\section*{Trapping threshold of an atom striking a surface atom in an adsorption well}

\subsection*{Problem}

An atom of mass $m$ approaches a solid along the surface normal. Far outside it has kinetic energy $E>0$. Near the surface it falls into an adsorption well of depth $Q>0$ and hits a surface atom of mass $M$ head-on. With $\mu=m/M$:

\begin{enumerate}
\item[(a)] Find the kinetic energy of the incident atom just before the hit.
\item[(b)] Find both velocities just after the hit.
\item[(c)] Find the fraction of its kinetic energy that the incident atom keeps.
\item[(d)] Derive the incident energy below which the atom is trapped at this first hit.
\item[(e)] Determine what the threshold means for $\mu<1$, $\mu=1$ and $\mu>1$.
\item[(f)] Evaluate the result for evaporated Cu on Si.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The motion is classical and one-dimensional. The coordinate $x$ and all velocities are positive towards the interior of the solid.
\item The well is a static potential $U(x)$ that acts on the incident atom alone. It falls monotonically from $0$ far outside to $-Q$ at the point of contact. The approach is free of dissipation.
\item The surface atom is free and at rest before the hit.
\item The hit is elastic and instantaneous. The force of the well is finite, so its impulse during the hit is zero, and the incident atom is still at potential energy $-Q$ directly afterwards.
\item The total energy of the incident atom is its kinetic energy plus $U$. The atom is called trapped at the first hit if its total energy directly after the hit is negative.
\end{enumerate}

The last convention is justified by energy conservation. Far outside $U=0$, so an atom of negative total energy would need negative kinetic energy there. It therefore cannot leave unless a later process supplies energy.

\subsection*{Solution}

\paragraph{(a) Fall into the well.}
The total energy is $E$ far outside and $K-Q$ at contact. Since $U$ is static and nothing is dissipated, the two are equal:
\begin{equation}
K=E+Q .
\end{equation}
The velocity just before the hit is
\begin{equation}
u=\sqrt{\frac{2(E+Q)}{m}}>0 .
\end{equation}

\paragraph{(b) Velocities after the hit.}
Let $v$ be the velocity of the incident atom and $w$ that of the surface atom directly after the hit. Conservation of momentum and of kinetic energy, each divided by $M$ (and the second multiplied by 2), gives
\begin{equation}
\mu u=\mu v+w,\qquad \mu u^2=\mu v^2+w^2 .
\end{equation}
Collecting the terms of the incident atom on one side,
\begin{equation}
\mu(u-v)=w,\qquad \mu(u-v)(u+v)=w^2 .
\end{equation}
A hit transfers momentum, so $w\neq0$. Dividing the second relation by the first yields
\begin{equation}
u+v=w .
\end{equation}
Inserting this in $\mu(u-v)=w$ gives $\mu(u-v)=u+v$, hence
\begin{equation}
v=\frac{\mu-1}{\mu+1}\,u,\qquad w=\frac{2\mu}{\mu+1}\,u .
\end{equation}

\paragraph{(c) Retained energy.}
The kinetic energy of the incident atom is proportional to the square of its velocity. The retained fraction is therefore
\begin{equation}
r=\frac{v^2}{u^2}=\left(\frac{1-\mu}{1+\mu}\right)^2 ,
\end{equation}
and the fraction passed to the surface atom is
\begin{equation}
1-r=\frac{(1+\mu)^2-(1-\mu)^2}{(1+\mu)^2}=\frac{4\mu}{(1+\mu)^2} .
\end{equation}

\paragraph{(d) Threshold.}
Directly after the hit the kinetic energy is $K'=r(E+Q)$ and the potential energy is $-Q$. The total energy is
\begin{equation}
\varepsilon=r(E+Q)-Q .
\end{equation}
Trapping requires $\varepsilon<0$, which is the same as
\begin{equation}
rE<(1-r)Q .
\end{equation}
For $\mu\neq1$ the fraction $r$ is positive, and division by it preserves the inequality:
\begin{equation}
E<\frac{1-r}{r}\,Q
=\frac{4\mu}{(1+\mu)^2}\,\frac{(1+\mu)^2}{(1-\mu)^2}\,Q .
\end{equation}
The factors $(1+\mu)^2$ cancel. The atom is trapped at the first hit if and only if
\begin{equation}
\boxed{\,E<E^{*}=\frac{4\mu\,Q}{(1-\mu)^2}=\frac{4mM\,Q}{(M-m)^2}\qquad(\mu\neq1)\,}
\end{equation}
The second form follows on multiplying numerator and denominator by $M^2$. It is unchanged when $m$ and $M$ are exchanged, so at fixed $Q$ the mass ratios $\mu$ and $1/\mu$ have the same threshold.

\paragraph{(e) Role of the mass ratio.}
The sign of $v$ in part (b) separates three cases.

\emph{Light incident atom, $\mu<1$.} Here $v<0$ and the atom rebounds outwards. If $E<E^{*}$, it is bound and cannot leave. If $E>E^{*}$, then $\varepsilon>0$. Since $U\le0$ on the way out, the kinetic energy obeys
\begin{equation}
\varepsilon-U(x)\ge\varepsilon>0 ,
\end{equation}
so the atom does not turn back and it escapes. For $\mu<1$, $E^{*}$ thus divides trapping from escape at the first bounce. At $E=E^{*}$ the total energy is zero, which is the marginal case.

\emph{Equal masses, $\mu=1$.} Here $v=0$ and $r=0$, so $\varepsilon=-Q<0$ for every $E$. The atom is trapped at any incident energy. This agrees with the growth of $E^{*}$ without bound as $\mu\to1$.

\emph{Heavy incident atom, $\mu>1$.} Here $v>0$ and the atom continues inwards, so the first hit does not send it back at any energy. Below $E^{*}$ it is bound by its negative total energy. Above $E^{*}$ its total energy is positive while it moves inwards, and whether it leaves depends on later collisions, which the premises do not describe.

The threshold condition $E=E^{*}$ of part (d), solved for the mass ratio, gives the two boundaries plotted here against the incident energy in units of $Q$. Between them the atom is trapped at the first hit; below the lower one it escapes, and above the upper one it moves inwards with positive total energy. The trapping region narrows towards $\mu=1$ as $E/Q$ grows, and on the logarithmic axis the boundaries are mirror images, since $\mu$ and $1/\mu$ have the same threshold.

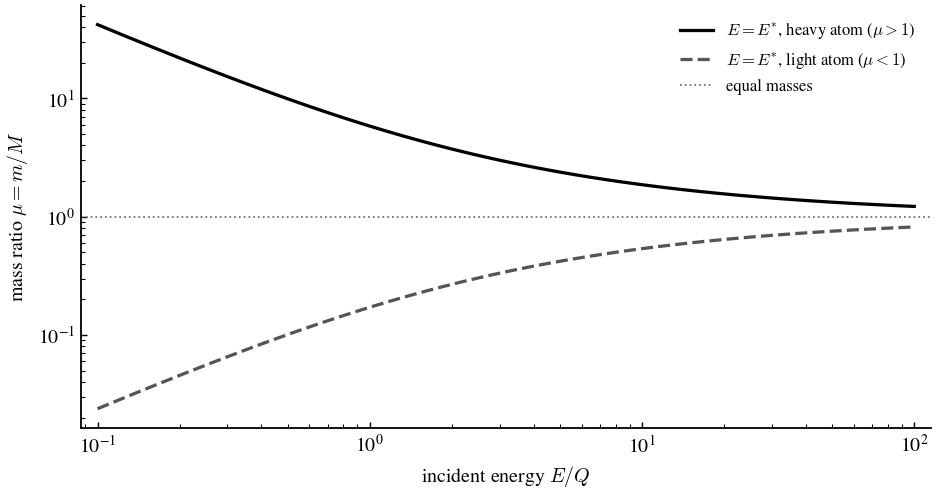

\paragraph{(f) Evaporated Cu on Si.}
The masses are $m=63.546\ \text{amu}$ for Cu and $M=28.085\ \text{amu}$ for Si, so that
\begin{equation}
\mu=2.26,\qquad r=0.150 .
\end{equation}
This is the heavy case: the Cu atom keeps moving inwards after the hit. The well depth is an assumed model parameter, $Q=2.5\ \text{eV}$. The threshold of the model is
\begin{equation}
E^{*}=5.68\,Q=14.2\ \text{eV} .
\end{equation}

For the incident energy, take Cu vapour as an ideal gas in equilibrium at $T=1500\ \text{K}$. It effuses without collisions through a small hole and is collimated along the surface normal. The Maxwell speed density is proportional to $v_0^2\exp(-mv_0^2/2k_{\mathrm B}T)$, where $v_0$ is the speed in the vapour, and the rate of passage through the hole adds a factor $v_0$. With $s=mv_0^2/2k_{\mathrm B}T$, the weight $v_0^3\,dv_0$ is proportional to $s\,ds$, and the mean energy in the beam is
\begin{equation}
\bar E=k_{\mathrm B}T\,
\frac{\int_0^\infty s^2e^{-s}\,ds}{\int_0^\infty s\,e^{-s}\,ds}
=2k_{\mathrm B}T=0.259\ \text{eV} .
\end{equation}
An atom that arrives with $E=\bar E$ has the following energy balance:

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Energy (eV)\\
\hline
Kinetic energy before the hit, $E+Q$ & 2.76\\
Kinetic energy passed to the Si atom, $(1-r)(E+Q)$ & 2.35\\
Kinetic energy kept by the Cu atom, $r(E+Q)$ & 0.413\\
Total energy of the Cu atom after the hit, $\varepsilon$ & −2.09\\
\hline
\end{tabular}
\end{center}

The total energy is negative, in agreement with $\bar E<E^{*}$. In this model a Cu atom with the mean beam energy is trapped at its first hit on a Si atom, and the threshold exceeds that energy by a factor of 54.9.